\section*{Refinement with an imprecise memory array: parameters from a residual log}

\subsection*{1. The refinement cycle}

A crosspoint array stores a real invertible $N\times N$ matrix $A$ as cell conductances and is used to solve $Ax=f$. The stored matrix is $A+E$, with an error $E\neq0$. A digital unit holds $A$ itself. Vector norms are Euclidean, and the norm of a matrix is its largest singular value. The condition number $k$ and the relative array error $h$ are
\begin{equation}
k=\|A\|\,\|A^{-1}\|,\qquad h=\frac{\|E\|}{\|A\|}.
\end{equation}
Premises:
\begin{itemize}
\item[(P1)] For an input $r$ the array returns $(A+E)^{-1}r$, with the same $E$ in each cycle.
\item[(P2)] The digital unit forms residuals and updates without rounding error.
\end{itemize}
Starting from $x_0=0$, one cycle is
\begin{equation}
r_n=f-Ax_n,\qquad x_{n+1}=x_n+(A+E)^{-1}r_n .
\label{eq:cycle}
\end{equation}
The inverse problem: find $k$ and $h$ from logged residual norms, attach uncertainties, and decide whether convergence is guaranteed for every error matrix of the same norm.

\subsection*{2. Contraction bound}

Let $e_n=x_n-x$, so that $r_n=-Ae_n$. Substitution in \eqref{eq:cycle} gives
\begin{equation}
\begin{aligned}
e_{n+1}&=Me_n, & M&=I-(A+E)^{-1}A=(A+E)^{-1}E,\\
r_{n+1}&=Rr_n, & R&=I-A(A+E)^{-1}=E(A+E)^{-1}.
\end{aligned}
\label{eq:maps}
\end{equation}
Put $B=A^{-1}E$; then $\|B\|\le kh$. For $kh<1$ the Neumann series of $(I+B)^{-1}$ converges, so $A+E=A(I+B)$ is invertible and
\begin{equation}
M=(I+B)^{-1}B=B-B^2+B^3-\dots
\end{equation}
Bound the series term by term:
\begin{equation}
\|M\|\le\sum_{j=1}^{\infty}(kh)^j=\frac{kh}{1-kh}\equiv q .
\label{eq:q}
\end{equation}
With $C=EA^{-1}$ one has $R=C(I+C)^{-1}$ and $\|C\|\le kh$, hence $\|R\|\le q$ as well. Each cycle multiplies the error norm and the residual norm by at most $q$. Since $e_0=-x$,
\begin{equation}
\|e_n\|\le q^n\|x\|,\qquad q<1\iff kh<\tfrac12 .
\label{eq:guarantee}
\end{equation}
Under (P1) and (P2), with $kh<1/2$, the error therefore falls below any tolerance after finitely many cycles.

The bound is attained. Let $s$ be the smallest singular value of $A$, with unit singular vectors $u$ and $v$ such that $Av=su$. Choose $E=-h\|A\|uv^T$. Then $Ev=-kh\,su$ and $(A+E)v=(1-kh)su$, so
\begin{equation}
Mv=-\frac{kh}{1-kh}\,v .
\label{eq:sharp}
\end{equation}
For $kh=1$ this $A+E$ is singular. For any other $kh\ge1/2$ an error along $v$ does not shrink. A guarantee based on $k$ and $h$ alone cannot have a threshold above $1/2$.

\subsection*{3. Model of the array}

The bound \eqref{eq:q} contains the product $kh$. Here the factors are separated with a model for $E$ and a control variable. Take a model of an electrochemical WO$_3$ array in which signed matrix entries are stored as differences of cell conductances. The following properties are assumed, and the inferred numbers belong to this model.
\begin{itemize}
\item[(M1)] $A$ is symmetric and positive definite, scaled to $\|A\|=1$. Its smallest eigenvalue $1/k$ has the uniform eigenvector $v=(1,\dots,1)^T/\sqrt N$.
\item[(M2)] Each stored entry is off by the same amount $\varepsilon/N$, of unknown sign. Thus $E=\varepsilon vv^T$ and $h=|\varepsilon|$.
\item[(M3)] A known shift $t\ge0$ can be added to the diagonal, in the array and in the digital unit alike, without changing $E$. Such a run solves the system with $A_t=A+tI$.
\end{itemize}
A matrix obeying (M1) is $A=I/k+(1-1/k)L/\|L\|$, where $L$ is the Laplacian of a connected graph: $L$ is positive semidefinite and $Lv=0$.

The matrix $A_t+E$ is symmetric and has the eigenvector $v$ with eigenvalue $1/k+t+\varepsilon$, taken to be nonzero. Equation \eqref{eq:maps} becomes
\begin{equation}
R=\mu\,vv^T,\qquad \mu=\frac{\varepsilon}{1/k+t+\varepsilon}.
\label{eq:mu}
\end{equation}
Let $v^Tf\neq0$. The first cycle leaves a nonzero residual along $v$, and each later cycle multiplies it by $\mu$. The reduction over $m$ further cycles is
\begin{equation}
\rho(t)=\frac{\|r_{m+1}\|}{\|r_1\|}=|\mu|^m .
\label{eq:rho}
\end{equation}
It depends neither on $N$ nor on $f$.

\subsection*{4. Data}

The readings below were made for this exercise and are rounded to two significant figures. Each covers $m=4$ cycles; $\Delta_i$ is the unit of the last digit.
\begin{center}
\begin{tabular}{cccc}
run $i$ & shift $t_i$ & reduction $\rho_i$ & $\Delta_i$\\
\hline
1 & $0$ & $0.034$ & $0.001$\\
2 & $0.002$ & $0.0028$ & $0.0001$\\
3 & $0.004$ & $0.00062$ & $0.00001$\\
4 & $0.006$ & $0.00021$ & $0.00001$
\end{tabular}
\end{center}
The log also records a sign: in all four runs $r_{n+1}^Tr_n<0$ for $n\ge1$. The shifts are taken as free of error.

\subsection*{5. Inversion}

\emph{Sign.} The residuals alternate, so $\mu<0$. By \eqref{eq:mu} a positive $\varepsilon$ gives a positive $\mu$. Hence $\varepsilon=-h$, and $1/k+t>h$ in each run. At $t=0$ this is the error matrix of \eqref{eq:sharp}, so $|\mu|=q$ there.

\emph{Linearisation.} Define $y=\rho^{-1/m}=1/|\mu|$. Equations \eqref{eq:mu} and \eqref{eq:rho} give a straight line,
\begin{equation}
y=a+bt,\qquad a=\frac1{kh}-1,\qquad b=\frac1h .
\label{eq:line}
\end{equation}
Solved for the parameters,
\begin{equation}
h=\frac1b,\qquad k=\frac{b}{1+a},\qquad kh=\frac1{1+a},\qquad q=\frac1a .
\label{eq:inverse}
\end{equation}
The intercept fixes the product and the slope fixes $h$. Two distinct shifts are therefore needed and suffice. The condition $kh<1/2$ reads $a>1$.

\emph{Weights.} Treat the rounding errors $\delta\rho_i$ as independent and uniform on $[-\Delta_i/2,\Delta_i/2]$. Their mean is zero and their variance is
\begin{equation}
\frac1{\Delta_i}\int_{-\Delta_i/2}^{\Delta_i/2}z^2\,dz=\frac{\Delta_i^2}{12}.
\end{equation}
Errors are propagated to first order, and $\sigma$ denotes a standard deviation. Differentiating $y=\rho^{-1/m}$,
\begin{equation}
\frac{\delta y}{y}=-\frac1m\frac{\delta\rho}{\rho},\qquad
\sigma_i=\frac{y_i}{m}\,\frac{\Delta_i}{\sqrt{12}\,\rho_i}.
\label{eq:sigma}
\end{equation}
The root divides the relative error of a reading by $m$.

\emph{Fit.} Minimise $\chi^2=\sum_iw_i(y_i-a-bt_i)^2$ with $w_i=1/\sigma_i^2$. Write $S_j=\sum_iw_it_i^j$ for $j=0,1,2$, and $D=S_0S_2-S_1^2$. The normal equations are
\begin{equation}
S_0a+S_1b=\sum_iw_iy_i,\qquad S_1a+S_2b=\sum_iw_it_iy_i .
\end{equation}
Their solution is linear in the $y_i$:
\begin{equation}
\begin{aligned}
a&=\sum_i\alpha_iy_i, & \alpha_i&=\frac{w_i(S_2-S_1t_i)}{D},\\
b&=\sum_i\beta_iy_i, & \beta_i&=\frac{w_i(S_0t_i-S_1)}{D}.
\end{aligned}
\label{eq:fit}
\end{equation}
The data give $a=2.3306$ and $b=1001.6$.
\begin{center}
\begin{tabular}{ccccc}
run $i$ & $y_i$ & $\sigma_i$ & $a+bt_i$ & $(a+bt_i)^{-m}$\\
\hline
1 & $2.3288$ & $0.0049$ & $2.3306$ & $0.0339$\\
2 & $4.3472$ & $0.0112$ & $4.3337$ & $0.00283$\\
3 & $6.3373$ & $0.0074$ & $6.3369$ & $6.20 \times 10^{-4}$\\
4 & $8.3070$ & $0.0285$ & $8.3400$ & $2.07 \times 10^{-4}$
\end{tabular}
\end{center}
Each entry of the last column rounds to the logged $\rho_i$. The minimum is $\chi^2=2.9$, with two degrees of freedom.

The fitted line $y=a+bt$ starts at $a=2.33$, well above the level $y=1$ at which the residual no longer shrinks, and this places the array at $kh<1/2$. The four readings $y_i=\rho_i^{-1/m}$, with $m=4$, follow it as the shift $t$ grows, and its slope is $1/h$. The lower, parallel line belongs to an array with the same error $\varepsilon=-h$ but with $kh=1/2$: a larger $k$ lowers the intercept and leaves the slope unchanged.

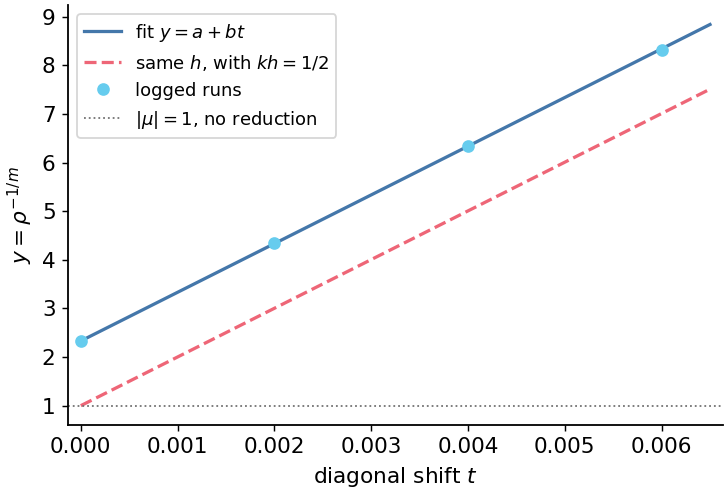

\subsection*{6. How the errors carry through}

\emph{From the readings to the line.} At fixed weights, \eqref{eq:fit} gives $\delta a=\sum_i\alpha_i\delta y_i$ and $\delta b=\sum_i\beta_i\delta y_i$. For independent errors,
\begin{equation}
\sigma_a^2=\sum_i\frac{\alpha_i^2}{w_i}
=\frac{S_2^2S_0-2S_2S_1^2+S_1^2S_2}{D^2}=\frac{S_2}{D}.
\end{equation}
The same expansion of $\sum_i\beta_i^2/w_i$ and $\sum_i\alpha_i\beta_i/w_i$ yields
\begin{equation}
\sigma_b^2=\frac{S_0}{D},\qquad \operatorname{cov}(a,b)=-\frac{S_1}{D}.
\end{equation}
Numerically $\sigma_a=0.0048$, $\sigma_b=2.1$ and $\operatorname{cov}(a,b)=-0.0061$. The covariance is negative because the shifts lie on one side of zero, which makes $S_1>0$.

\emph{From the line to the parameters.} Logarithmic differentiation of \eqref{eq:inverse} gives
\begin{equation}
\frac{\delta h}{h}=-\frac{\delta b}{b},\qquad
\frac{\delta k}{k}=\frac{\delta b}{b}-\frac{\delta a}{1+a},\qquad
\frac{\delta(kh)}{kh}=-\frac{\delta a}{1+a}.
\label{eq:diff}
\end{equation}
Square and average:
\begin{equation}
\begin{gathered}
\frac{\sigma_h}{h}=\frac{\sigma_b}{b},\qquad
\frac{\sigma_{kh}}{kh}=\frac{\sigma_a}{1+a},\qquad
\sigma_q=\frac{\sigma_a}{a^2},\\
\frac{\sigma_k^2}{k^2}=\frac{\sigma_b^2}{b^2}+\frac{\sigma_a^2}{(1+a)^2}
-\frac{2\operatorname{cov}(a,b)}{b(1+a)} .
\end{gathered}
\end{equation}
The inferred parameters, each with one standard deviation, are
\begin{equation}
\begin{aligned}
k&=300.72\pm0.95, & 10^3h&=0.9984\pm0.0021,\\
kh&=0.3002\pm0.0004, & q&=0.4291\pm0.0009.
\end{aligned}
\label{eq:result}
\end{equation}

\emph{Correlation.} The relative uncertainties are $0.32$\,\% for $k$, $0.21$\,\% for $h$ and $0.14$\,\% for $kh$. The product is better determined than either factor: the slope error cancels from it in \eqref{eq:diff}. The correlation coefficient of $k$ and $h$ is
\begin{equation}
\frac{kh}{\sigma_k\sigma_h}\left[-\frac{\sigma_b^2}{b^2}+\frac{\operatorname{cov}(a,b)}{b(1+a)}\right]=-0.93.
\end{equation}
Adding the relative errors of $k$ and $h$ in quadrature, as if they were independent, would give $0.38$\,\% and overstate the uncertainty of the product.

\emph{Scale error.} Suppose the norm of $A$ is $1+\gamma$ instead of $1$, in the units of $t$. The fit still returns the smallest eigenvalue and $|\varepsilon|$, because the largest eigenvalue does not enter \eqref{eq:mu}. The true $k$ is then $1+\gamma$ times the fitted one, and the true $h$ is the fitted one divided by $1+\gamma$. Both $kh$ and $q$ are unaffected.

\emph{Interval without statistics.} At $t=0$, equation \eqref{eq:line} gives
\begin{equation}
kh=\frac{\rho^{1/m}}{1+\rho^{1/m}},
\label{eq:interval}
\end{equation}
which increases with $\rho$. The ends $\rho_1\pm\Delta_1/2$ of the rounding interval confine $kh$ between $0.2996$ and $0.3012$. This step uses neither a distribution of errors nor a linearisation, and the whole interval lies below $1/2$.

\subsection*{7. What the norms leave open}

\emph{Without the sign record.} For $\varepsilon=+h$, equation \eqref{eq:mu} gives $y=1/(kh)+1+t/h$. This line fits the same norms equally well, with the same $h$ but with
\begin{equation}
k=\frac{b}{a-1}=753,\qquad kh=\frac1{a-1}=0.75.
\end{equation}
That array converges at the logged rate although $kh>1/2$. The condition in \eqref{eq:guarantee} is thus sufficient but not necessary for a particular $E$. The sign record decides between a system that satisfies it and one that does not.

\emph{Without (M1) and (M2).} For a general $E$ with $kh<1$, the bound on $R$ gives $\rho(0)\le q^m$. Equation \eqref{eq:interval} turns into a lower bound, so $kh$ is at least the lower end of the interval found above. For $kh\ge1$ the same lower bound holds trivially.

No upper bound follows from the log. The derivation of \eqref{eq:mu} used that $v$ is an eigenvector of a symmetric $A$, but not that its eigenvalue is the smallest. For $N\ge3$, keep that eigenvalue and the largest one, and move a third towards zero. The log stays the same while the condition number grows without limit. The value of $k$ in \eqref{eq:result} rests on (M1).

\subsection*{8. Consequences for the model array}

Under (P1), (P2) and (M1) to (M3), the data give $kh<1/2$. Refinement of $Ax=f$ then converges for each right-hand side and for every error matrix with the inferred norm, whatever its pattern.

By \eqref{eq:guarantee}, the error bound gains $\log_{10}a=0.367$ decimal digits per cycle. A relative error of at most $10^{-p}$ is assured once $n\ge n_*$, where
\begin{equation}
n_*=\frac{p\ln10}{\ln a},\qquad
\sigma_{n_*}=\frac{n_*\,\sigma_a}{a\ln a}.
\end{equation}
For $p=12$ this is $n_*=32.66\pm0.08$, so $33$ cycles suffice. The same count suffices at the upper end of the rounding interval of run 1.

At the inferred $h$, the guarantee extends to matrices with condition number below
\begin{equation}
k_{\max}=\frac1{2h}=\frac b2=500.8\pm1.0.
\end{equation}

The readings were generated from \eqref{eq:rho} with the assumed values $k=300$ and $h=0.001$, taking $\varepsilon=-h$, and then rounded. Both estimates in \eqref{eq:result} lie within one standard deviation of these values.